For a d shell ΣJ = 25F₀ and ΣK = 5F₀ + 70F₂ + 630F₄. One pair of coupling coefficients (a, b) therefore represents a term whose energy contains F₂ and F₄ as F₂ + 9F₄. Other terms, such as ³F of d² and d⁸, need orbital-dependent aₘₙ, bₘₙ. The assumption examined in these comments is that the five d orbitals share one radial function.

1. At "d shell": the conventions

The Hamiltonian is nonrelativistic and formulas are in Hartree atomic units. N electrons move outside a frozen, spherical, closed core that has no d orbital. The one-electron energies hₘ include the field of the core, whose own energy is omitted. The orbitals are Rₘ(r)Yₘ, with real normalised radial functions Rₘ and the five real d harmonics Yₘ, so they are orthonormal whatever the Rₘ are.

With Jₘₙ = (mm|nn), Kₘₙ = (mn|mn) in charge-cloud notation and f = N/10, Roothaan's form of the energy is

E = 2f Σₘ hₘ + W,  W = f² Σ(2aJₘₙ − bKₘₙ).  (1)

A Σ without index runs over all 25 ordered pairs, m = n included. A term is called a Roothaan term if one pair (a, b) reproduces its repulsion W, with the coefficients of F₀, F₂ and F₄ matched separately.

2. At "ΣJ = 25F₀": where the assumption enters

Let Uₖ = min(r₁, r₂)ᵏ / max(r₁, r₂)ᵏ⁺¹, and take the Condon–Shortley divisors D₀ = 1, D₂ = 49, D₄ = 441. Define

Fₖ(m,n) = (1/Dₖ) ∬ Rₘ²(r₁) Uₖ Rₙ²(r₂) r₁²r₂² dr₁dr₂,

and let Gₖ(m,n) be the same integral with RₘRₙ at both points. The multipole expansion of 1/r₁₂ gives

Jₘₙ = Σₖ Dₖ pₖ(m,n) Fₖ(m,n),  Kₘₙ = Σₖ Dₖ qₖ(m,n) Gₖ(m,n),  (2)

with k = 0, 2, 4. Here pₖ is the integral of Yₘ²(1) Pₖ(cos γ) Yₙ²(2) over both directions, γ is the angle between them, and qₖ has YₘYₙ at both points.

If all Rₘ equal one function R, then Fₖ(m,n) = Gₖ(m,n) = Fₖ, and the radial integrals can be taken outside the sums over orbitals. This is the step that uses the assumption. The addition theorem, Σₙ Yₙ(1)Yₙ(2) = (5/4π)P₂(cos γ), then does the angular sums. It gives Σₙ pₖ = 5, 0, 0 and Σₙ qₖ = (5/2)∫P₂²Pₖ dx = 1, 2/7, 2/7 for k = 0, 2, 4, with x from −1 to 1. Every row therefore has the same sums,

Σₙ Jₘₙ = 5F₀,  Σₙ Kₘₙ = F₀ + 14F₂ + 126F₄,  (3)

and five rows give ΣJ and ΣK.

3. At "F₂ + 9F₄": which terms pass

Inserting (3) in (1) gives

W = f²[(50a − 5b)F₀ − 70b(F₂ + 9F₄)].  (4)

The value of b fixes the multiple of F₂ + 9F₄, and a then fixes that of F₀. A term passes if and only if its F₄ coefficient is nine times its F₂ coefficient.

For d¹, W = 0. For d⁹, removing one row from the full-shell value Σ(2J − K) leaves 36F₀ − 56(F₂ + 9F₄). For d⁵ ⁶S, W = ½Σ(J − K) = 10F₀ − 35(F₂ + 9F₄). Removing one row of J − K from this gives 6F₀ − 21(F₂ + 9F₄), so d⁴ ⁵D passes too.

Since Σₘ Yₘ(1)Yₘ(2) is invariant under rotation, ¹S is the equal-weight sum of five determinants, with orbital m doubly occupied for d² and empty for d⁸. Determinants m and n are coupled by Kₘₙ. For d² this gives W = ΣK/5 = F₀ + 14(F₂ + 9F₄). For d⁸ the diagonal repulsion is Σ(2J − K) − 2Σₙ(2Jₘₙ − Kₘₙ) + Jₘₘ, and so

W(¹S) = (6/5)ΣJ − (2/5)ΣK = 28F₀ − 28(F₂ + 9F₄).  (5)

This is the pair (15/16, 5/8). The first form in (5) holds for unequal radial functions as well.

4. At "³F": one determinant for the term

Call the orbitals xy, yz, xz the set t, and z², x² − y² the set e. Take the d⁸ determinant t⁶e² with both e spins up. Give the sets radial functions Rₜ and Rₑ, with overlap σ.

For a determinant of real orbitals, the mean square of the z component of L is Σᵢ⟨i|l²|i⟩ − Σᵢⱼ|⟨i|l|j⟩|², where l is the one-electron z component and i, j run over occupied spin orbitals. The operator l couples xz to yz with modulus 1, and xy to x² − y² with modulus 2σ. Spin up contributes 10 − 2 − 8σ², and spin down contributes 6 − 2. Cubic symmetry makes the three components equal, so

⟨L²⟩ = 12 + 24(1 − σ²).  (6)

For Rₜ = Rₑ the determinant is a triplet of d⁸ with ⟨L²⟩ = 12. The triplets are ³F and ³P, with L(L + 1) = 12 and 2, so it is a pure component of ³F.

5. At "orbital-dependent": the energy of that determinant

The angular integrals in (2) give the following values. For unequal radial functions, each J takes Fₖ(m,n) and each K takes Gₖ(m,n).

m = n:  J = K = F₀ + 4F₂ + 36F₄
two different t, or x² − y² with xz or yz:  J = F₀ − 2F₂ − 4F₄,  K = 3F₂ + 20F₄
z² with xy or x² − y²:  J = F₀ − 4F₂ + 6F₄,  K = 4F₂ + 15F₄
z² with xz or yz:  J = F₀ + 2F₂ − 24F₄,  K = F₂ + 30F₄
x² − y² with xy:  J = F₀ + 4F₂ − 34F₄,  K = 35F₄

The repulsion has three parts: 2J − K summed over the nine ordered pairs within t, J − K for the two e electrons, and 2J − K summed over the six t–e pairs. They are

Wₜₜ = 15F₀(t,t) − 30F₂(t,t) − 60F₄(t,t),
Wₑₑ = F₀(e,e) − 8F₂(e,e) − 9F₄(e,e),
Wₜₑ = 12F₀(t,e) − 168F₄(t,e) − 12G₂(t,e) − 150G₄(t,e).  (7)

The second line is the repulsion of d² ³F. With one radial function the three lines add up to

W(³F) = 28F₀ − 50F₂ − 387F₄ = 28F₀ − 50(F₂ + 9F₄) + 63F₄.  (8)

The remainder 63F₄ cannot be matched by (4). Coefficients inside the sum of (1) do match it: take f²aₘₙ = 1, 1/2, 1/4 and f²bₘₙ = 1, 1/2, 1/2 for pairs of type tt, te and ee.

For any Rₜ and Rₑ, t can be counted as a closed shell and e as a half-filled open shell. The repulsion W in (1), restricted to e with f = 1/2 and (a, b) = (1, 2), then equals Wₑₑ.

6. At "one radial function": is the restricted solution stationary?

Scale each orbital separately, R(r) → λₘ^(3/2) R(λₘr). Every radial integral is symmetric in the scale factors of its two orbitals and homogeneous of degree one in them. Let h′ = dhₘ/dλₘ at λₘ = 1, which is the same for all m. Let R be optimised for the term in question with respect to a common scale factor, so that 8h′ + W = 0.

For ¹S, differentiate the first form of (5) and use the equal row sums (3):

∂E/∂λₘ = (8/5)h′ + Σₙ[(6/5)Jₘₙ − (2/5)Kₘₙ] = (8h′ + W)/5 = 0.

The ¹S solution remains stationary when the five scale factors are released.

For ³F, put λₜ = 1 − δ and λₑ = 1 + δ. Then Wₜₜ is proportional to 1 − δ, Wₑₑ is proportional to 1 + δ, and Wₜₑ is even in δ. At δ = 0,

dE/dδ = −4h′ + Wₑₑ − Wₜₜ = W/2 + Wₑₑ − Wₜₜ = −(3/2)(2F₂ + 95F₄).  (9)

F₀ and the core field have cancelled. F₂ and F₄ are positive because their integrands are, so the slope is negative for any shape of R. The energy falls when the e orbitals contract relative to the t orbitals.

7. At "Rₜ ≠ Rₑ": the integrals to second order

The curvature in δ requires a model. Represent nucleus and core by an assumed potential −Z/r, and take Slater functions R ∝ r² exp(−ζr), for which h = ζ²/2 − Zζ/3. Write ζₜ = s(1 − δ) and ζₑ = s(1 + δ).

The product RₜRₑ equals σ times the square of the normalised function of exponent s, with σ² = (1 − δ²)⁷. In Fₖ(t,e), substitute ρ = r₁ + r₂ and v = (r₁ − r₂)/ρ. The exponential becomes exp[−2sρ(1 − δv)], and integration over ρ leaves

Fₖ(t,e) = [231s/(512Dₖ)] (1 − δ²)⁷ ∫ (1 − |v|)⁶⁺ᵏ (1 + |v|)⁵⁻ᵏ (1 − δv)⁻¹³ dv,  (10)

with v from −1 to 1. Define

cₖ = [231/(256Dₖ)] ∫₀¹ (1 − v)⁶⁺ᵏ (1 + v)⁵⁻ᵏ dv,

and let μₖ be the same expression with an extra factor v² in the integrand. For a single exponent Fₖ = cₖζ, with c₀ = 0.2581, c₂ = 0.002781 and c₄ = 2.015 × 10⁻⁴. In the expansion (1 − δv)⁻¹³ = 1 + 13δv + 91δ²v² + … the odd powers integrate to zero, so

Fₖ(t,e) = s[cₖ − (7cₖ − 91μₖ)δ²] + O(δ⁴),  Gₖ(t,e) = s cₖ(1 − δ²)⁷.  (11)

8. At "the energy falls": the first correction

Insert (11) in (7) and add 6hₜ + 2hₑ:

E = 4s²(1 − δ + δ²) − s[8ζ₀(1 − δ/2) + gδ + κδ²] + O(δ⁴).  (12)

The constants are

ζ₀ = Z/3 − (28c₀ − 50c₂ − 387c₄)/8,
g = (3/2)(2c₂ + 95c₄) = 0.03706,
κ = 12(7c₀ − 91μ₀) − 168(7c₄ − 91μ₄) − 7(12c₂ + 150c₄) = 4.776.

At δ = 0 the minimum lies at s = ζ₀ with E = −4ζ₀², which is the restricted ³F solution. For general δ, minimising the quadratic (12) over s gives

E(δ) = −[8ζ₀(1 − δ/2) + gδ + κδ²]² / [16(1 − δ + δ²)].

Count g and δ as small quantities of the same order. Through second order,

E(δ) = −4ζ₀² − gζ₀δ + ζ₀(3ζ₀ − κ)δ².  (13)

The linear term is (9) with Fₖ = cₖζ₀. For 3ζ₀ > κ there is a minimum, at

δ* = g/[2(3ζ₀ − κ)],  ΔE = −g²ζ₀/[4(3ζ₀ − κ)].  (14)

To first order s = ζ₀(1 + δ*/2), so ζₑ = ζ₀(1 + 3δ*/2) and ζₜ = ζ₀(1 − δ*/2). By (6), ⟨L²⟩ rises by 168δ*² at leading order. The premises of (14) are the frozen Coulomb core, pure d angular factors, the determinant t⁶e² with two Slater exponents, and the expansion to second order.

9. At "Ni²⁺": the size

Let the d⁸ model stand for Ni²⁺, with an assumed effective charge Z = 14. The following numbers belong to this model.

The restricted ³F exponent is ζ₀ = 3.790 per bohr, which gives F₂ = 0.287 eV and F₄ = 0.0208 eV. The condition 3ζ₀ > κ holds, and (14) gives

δ* = 0.00281,  ΔE = −5.37 meV.

The e exponent rises by 0.42 percent and the t exponent falls by 0.14 percent. ⟨L²⟩ exceeds 12 by 0.00133. Numerical minimisation with the unexpanded integral (10) and the unexpanded Gₖ gives δ = 0.00280 and a lowering of 5.36 meV. Both agree with (14) to within one percent.

The energy crosses its restricted value at δ = 0 with a negative slope, so the solution with one radial function is not stationary. The figure shows E(δ) + 4ζ₀² for the determinant t⁶e² at Z = 14, with s optimised at each δ, from the unexpanded integrals and from (13). The two curves nearly coincide and reach their minimum close to δ* = 0.00281, about 5.4 meV below the restricted ³F energy.

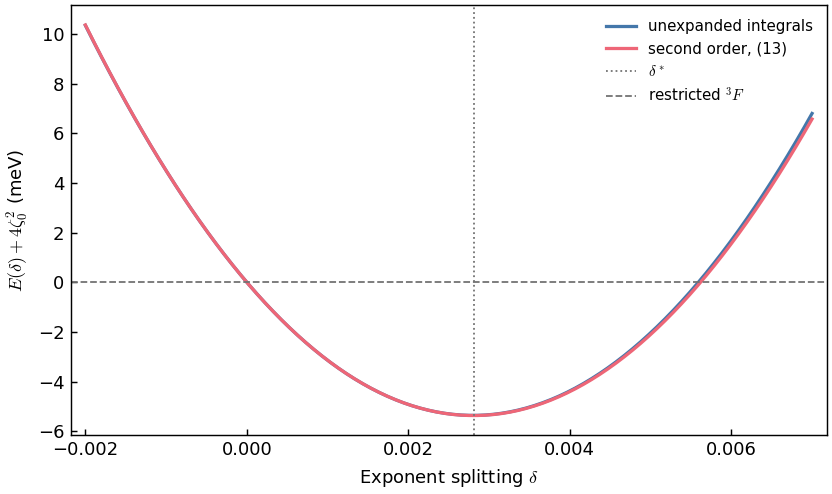

Written as |ΔE| = g²/[4(3 − κ/ζ₀)], the lowering decreases as Z grows and tends to g²/12, or 3.11 meV. For the assumed extremes Z = 10 (complete screening of the nickel nucleus by the 18 core electrons) and Z = 28 (no screening), it is 8.85 meV and 3.84 meV.

At Z = 14 the remainder 63F₄ in (8), which makes ³F a non-Roothaan term, is 1.31 eV. The lowering is 0.41 percent of it.

By (5), the ¹S term has the optimum exponent ζ₁ = Z/3 − (28c₀ − 28c₂ − 252c₄)/8 = 3.779 per bohr and the energy −4ζ₁². The restricted ¹S–³F interval is therefore 4(ζ₀² − ζ₁²) = 9.10 eV. Since the ¹S solution stays stationary, releasing the common radial function widens this interval by |ΔE|, which is 0.059 percent of its value.